Choosing the pass voltage of a vertical NAND string between program disturb and pass disturb

1. What I want to minimise

I follow one erased cell, the victim, in a vertical string. Two biases push unwanted electrons into it while its neighbours are programmed. In the first, its own word line carries the program voltage Vpgm and its channel floats at a boosted potential. In the second, its word line carries the pass voltage Vpass and its channel is held at 0 V. I call the resulting threshold shifts D1 (program disturb) and D2 (pass disturb).

Raising Vpass lifts the boosted channel and so reduces D1, but it increases D2. My objective is the larger of the two,

  M(Vpass) = max(D1, D2),

and I look for the Vpass that makes M least. The third bias that the victim meets, Vpass on its gate over a boosted channel, is not part of this objective.

2. Premises

(a) All potentials are measured from the grounded source line. The stress voltage V is the gate potential minus the channel potential of the victim.

(b) The threshold shift grows at the rate r0 exp(V/v), with constants r0 > 0 and v > 0. The same r0 and v apply to both biases, and the rate does not depend on the shift already collected. The voltage v is the increase in stress that multiplies the rate by e.

(c) The string has N word lines. Each word-line plane is shared by S groups of strings, and each group has its own select gate. One word line in one group forms a page.

(d) After a block erase every page is programmed once. Programming a page applies Vpgm to its word line for a total time τ and Vpass to the other N − 1 word lines for the same time. Ramps are not counted.

(e) An inhibited string has a floating channel, which I treat as one equipotential node. It couples to each word line through a constant capacitance C and to grounded conductors through a constant capacitance Cp. Leakage is zero until section 8.

(f) Before each boost the channel is set to Vpre with all word lines at 0 V, and is then disconnected.

(g) The data pattern is the one that gives the longest pass stress: the victim stays erased, and every other cell of its string is programmed with the channel at 0 V.

3. The boosted channel potential

When the channel is disconnected, its charge is

  Q = (N C + Cp) Vpre,

because every capacitor has Vpre across it. Then N − 1 word lines rise to Vpass and one rises to Vpgm. With the channel at its new potential Vch, the charge on the same node is

  Q = (N − 1) C (Vch − Vpass) + C (Vch − Vpgm) + Cp Vch.

The node is isolated, so the two charges are equal. Collecting the terms in Vch gives

  (N C + Cp) Vch = (N C + Cp) Vpre + (N − 1) C Vpass + C Vpgm.

I divide by N C + Cp and define the boost gain

  G = (N − 1) C / (N C + Cp).

The coefficient of Vpgm is then C / (N C + Cp) = G/(N − 1), which I call g. The channel potential becomes

  Vch = V0 + G Vpass,  with V0 = Vpre + g Vpgm.

So V0 is the part of the channel potential that does not depend on the pass voltage. It contains the precharge and the lift from the selected word line. Since N C + Cp > (N − 1) C > 0, the gain obeys 0 < G < 1.

The definition of G can also be solved for the parasitic capacitance:

  Cp/C = (N − 1)/G − N.

A given pair of N and G therefore fixes Cp/C in this model.

4. The two exposure times

Program disturb. The victim's word line carries Vpgm once for each of the S groups. During S − 1 of these operations the victim's group is not selected, and its string floats. During the remaining one the victim's own page is programmed, and its string is inhibited because the victim is to stay erased. By premise (f) the boost starts from the same Vpre in all S cases. The exposure is

  t1 = S τ.

The gate is at Vpgm and the channel at V0 + G Vpass, so the stress voltage is

  V1 = Vpgm − V0 − G Vpass.

Pass disturb. The victim's string is programmed at each of the other N − 1 word lines. By premise (g) its channel is then at 0 V, while the victim's gate is at Vpass. Hence

  t2 = (N − 1) τ,  V2 = Vpass.

The ratio that will matter is

  t2/t1 = (N − 1)/S.

The pulse time τ cancels from it.

5. The crossing point

At constant stress voltage, premise (b) integrates to rate times time:

  D1 = r0 t1 exp[(Vpgm − V0 − G Vpass)/v],
  D2 = r0 t2 exp(Vpass/v).

Their logarithmic slopes are

  d ln D1/dVpass = −G/v < 0,
  d ln D2/dVpass = +1/v > 0.

Thus D1 falls strictly and D2 rises strictly. The logarithm of their ratio is a straight line,

  ln(D2/D1) = ln(t2/t1) + [(1 + G) Vpass − (Vpgm − V0)]/v.

Its slope (1 + G)/v is positive, so it has one zero. Setting it to zero and multiplying by v gives

  (1 + G) Vpass = Vpgm − V0 − v ln(t2/t1).

I name the solution

  Vopt = [Vpgm − V0 − v ln(t2/t1)] / (1 + G).

6. Why the crossing is the minimum

Equality of two curves does not by itself make a minimum, so I check both sides. Let D* be the common value of D1 and D2 at Vopt.

If Vpass > Vopt, then M ≥ D2(Vpass) > D2(Vopt) = D*, because D2 rises strictly.

If Vpass < Vopt, then M ≥ D1(Vpass) > D1(Vopt) = D*, because D1 falls strictly.

At Vopt itself M = D*. The crossing is therefore the unique minimum of the larger disturb. The function M has a corner there: its logarithmic slope jumps from −G/v to +1/v. This is why setting a derivative of M to zero would not have found the point.

The circuit may restrict Vpass to an interval from Va to Vb. Since M falls up to Vopt and rises after it, the best permitted value is Vopt if it lies in the interval, Va if Vopt < Va, and Vb if Vopt > Vb.

With the capacitive expression for V0 and the counted exposures, the optimum reads

  Vopt = [(1 − g) Vpgm − Vpre − v ln((N − 1)/S)] / (1 + G),  g = G/(N − 1).

7. What follows from the formula

The stress voltages at the optimum

Equal disturbs do not mean equal voltages. From D1 = D2 I get

  V1 − V2 = v ln(t2/t1).

The bias with the longer exposure must have the lower voltage. Equal stress voltages would occur at

  Veq = (Vpgm − V0)/(1 + G),

which differs from the optimum by

  Veq − Vopt = v ln(t2/t1)/(1 + G).

For t2 > t1, choosing Veq places the string above the optimum, where D2 is the larger disturb. It then exceeds D* by the factor

  exp[(Veq − Vopt)/v] = (t2/t1)^(1/(1+G)).

The least value of the larger disturb

I insert Vopt into ln D2:

  ln(D*/(r0 t2)) = Vopt/v = [(Vpgm − V0)/v − ln(t2/t1)]/(1 + G).

Exponentiating and collecting the powers of the two times gives

  D* = r0 t1^(1/(1+G)) t2^(G/(1+G)) exp[(Vpgm − V0)/(v(1 + G))].

The exponents of t1 and t2 add to 1, so r0 multiplies a time, as it must.

To see what a better boost gain brings, I differentiate ln D* with respect to G at fixed V0, t1 and t2. The quotient rule gives

  ∂ ln D*/∂G = −[(Vpgm − V0)/v − ln(t2/t1)]/(1 + G)² = −Vopt/[v(1 + G)].

For Vopt > 0 a larger gain lowers the least attainable disturb. The optimum itself moves down as well, since ∂Vopt/∂G = −Vopt/(1 + G) under the same conditions.

The tolerance on the pass voltage

Let the pass voltage miss the optimum by δ = Vpass − Vopt. The slopes of section 5 give

  M/D* = exp(δ/v)    for δ ≥ 0,
  M/D* = exp(−G δ/v)  for δ ≤ 0.

If I accept a larger disturb of at most m D*, with m > 1, the permitted window is

  Vopt − (v/G) ln m ≤ Vpass ≤ Vopt + v ln m.

Because G < 1, the window is wider on the low side. An error of given size costs less when Vpass is too low than when it is too high.

If the sum is minimised instead

Under premise (g) one cell collects both shifts, so I also examine D1 + D2. Setting its derivative to zero gives

  −(G/v) D1 + (1/v) D2 = 0,  hence D2/D1 = G.

The second derivative, (G² D1 + D2)/v², is positive, so this is the minimum. By section 5, ln(D2/D1) = (1 + G)(Vpass − Vopt)/v, and therefore

  Vsum = Vopt + v ln G/(1 + G).

Since G < 1, the sum is least slightly or further below Vopt, depending on v and G. Inserting Vsum gives D1 = D* G^(−G/(1+G)) and D2 = G D1, so the least sum is

  (D1 + D2)min = (1 + G) G^(−G/(1+G)) D*.

At Vopt the sum is 2 D*. These two values measure what is lost in the sum by balancing the disturbs.

Sensitivity to the inputs

At fixed G, N, S and Vpre, the explicit form at the end of section 6 gives

  dVopt/dVpgm = (1 − g)/(1 + G).

The factor 1 − g appears because the selected word line also lifts the channel. At fixed Vpgm,

  dVopt/dVpre = −1/(1 + G),
  dVopt/dv = −ln(t2/t1)/(1 + G).

A doubling of t2/t1 at fixed V0, v and G lowers Vopt by v ln 2/(1 + G).

8. A program stress that varies in time

So far V1 was constant during the exposure. Now let it be V1 + u(t), where u(t) does not depend on Vpass. The shift is the time integral of the rate:

  D1 = r0 exp(V1/v) ∫ exp(u(t)/v) dt = r0 K t1 exp(V1/v),

where K is the mean of exp(u/v) over the exposure t1. The variation is absorbed by replacing t1 with K t1. Since K does not depend on Vpass, the monotonicity argument of section 6 holds unchanged, and the optimum becomes

  Vopt(K) = Vopt + v ln K/(1 + G).

Leakage of the boosted polysilicon channel

I replace the zero-leakage part of premise (e) by a linear loss: during each pulse of length tp the channel potential drops by Δ > 0, at a constant rate that does not depend on Vpass. The boost is renewed before every pulse. The stress voltage then gains u = Δ t/tp. With y = t/tp and a = Δ/v,

  K = ∫ exp(a y) dy from 0 to 1 = (exp(a) − 1)/a.

For a > 0 we have exp(a) > 1 + a, so K > 1. Leakage makes the program disturb heavier, and the balance moves to a higher pass voltage.

A program staircase

Without leakage, let the exposure of each page consist of n pulses of equal length, with amplitudes Vpgm − j d for j = 0, 1, …, n − 1, where d > 0 and Vpgm is the highest amplitude. The order of the pulses does not enter the mean. Each amplitude acts on the gate and, through g, on the channel, so u = −(1 − g) j d. With b = (1 − g) d/v the geometric sum gives

  K = (1/n) Σ exp(−j b) = [1 − exp(−n b)] / {n [1 − exp(−b)]}.

For n > 1 all terms after the first are below 1, so K < 1. The lower steps add less program disturb than full-height pulses would, and the optimum moves to a lower pass voltage.

9. Numerical illustration: a 64-layer string

I take a model string in which all 64 layers are data word lines. The program bias is 20 V and the boost gain is G = 0.9. The remaining parameters are assumed: S = 4 groups per word-line plane, an exponential voltage v = 0.8 V, and a precharge Vpre = 1 V. The program pulses have constant amplitude, and leakage is zero at first.

Channel. The gain corresponds to Cp/C = 6. The selected word line contributes g Vpgm = 0.286 V, so

  V0 = 1.286 V.

Exposures. The ratio is t2/t1 = 63/4 = 15.75, and

  v ln(t2/t1) = 2.205 V.

Optimum.

  Vopt = (20 − 1.286 − 2.205)/1.9 = 8.69 V.

Check. At this pass voltage the inhibited channel floats at 9.106 V. The program-disturbed cell sees 10.89 V, and the pass-disturbed cell sees 8.689 V. The difference is 2.205 V, which equals v ln(t2/t1) as section 7 requires.

Moving the pass voltage by 1 V to either side gives, in units of D*:

  Vpass (V)   D1/D*   D2/D*   larger
  7.69     3.08   0.287   3.08
  8.69     1   1   1
  9.69     0.325   3.49   3.49

The larger disturb stays within twice its least value for pass voltages from 8.07 V to 9.24 V. Equal stress voltages would have required Veq = 9.85 V, where the larger disturb is 4.27 times D*.

The plot below shows D1 and D2 in units of D* against the pass voltage, without leakage and with N = 64, S = 4, Vpgm = 20 V, G = 0.9, v = 0.8 V and Vpre = 1 V held fixed. The larger disturb follows the falling line of D1 down to the crossing at Vopt and the rising line of D2 beyond it. D2 rises more steeply than D1 falls, so the part of this upper branch below 2 D* reaches further to the low side of Vopt than to the high side.

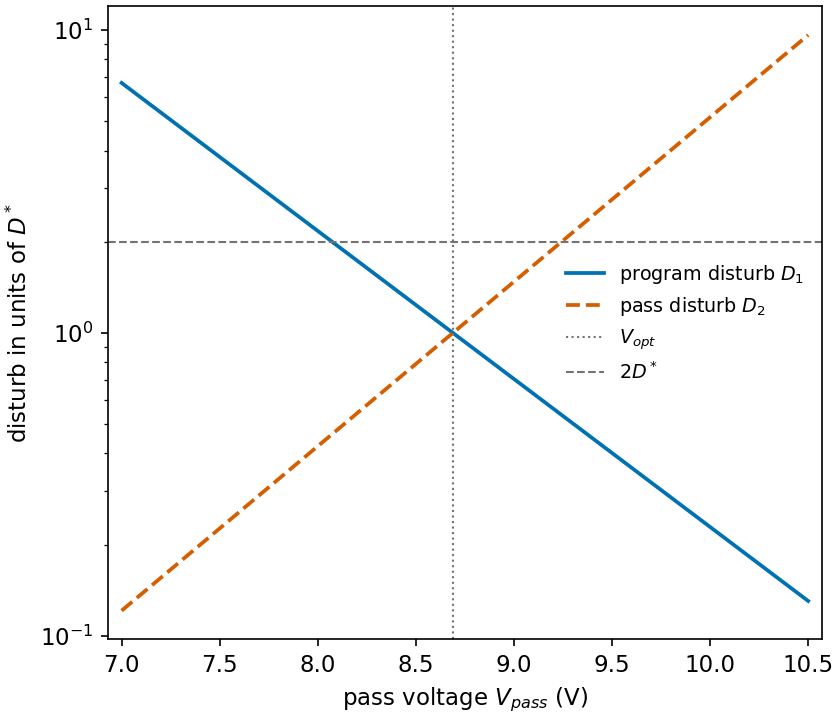

The sum of the disturbs is least at 8.64 V. Balancing them at Vopt makes the sum larger than its minimum by the factor 1.0014.

Finally I let the channel lose an assumed Δ = 0.4 V during each pulse. Then K = 1.30, and the optimum rises by 0.110 V to 8.80 V.

For the leak-free model string, the pass voltage that makes the larger of the two disturbs least is 8.69 V.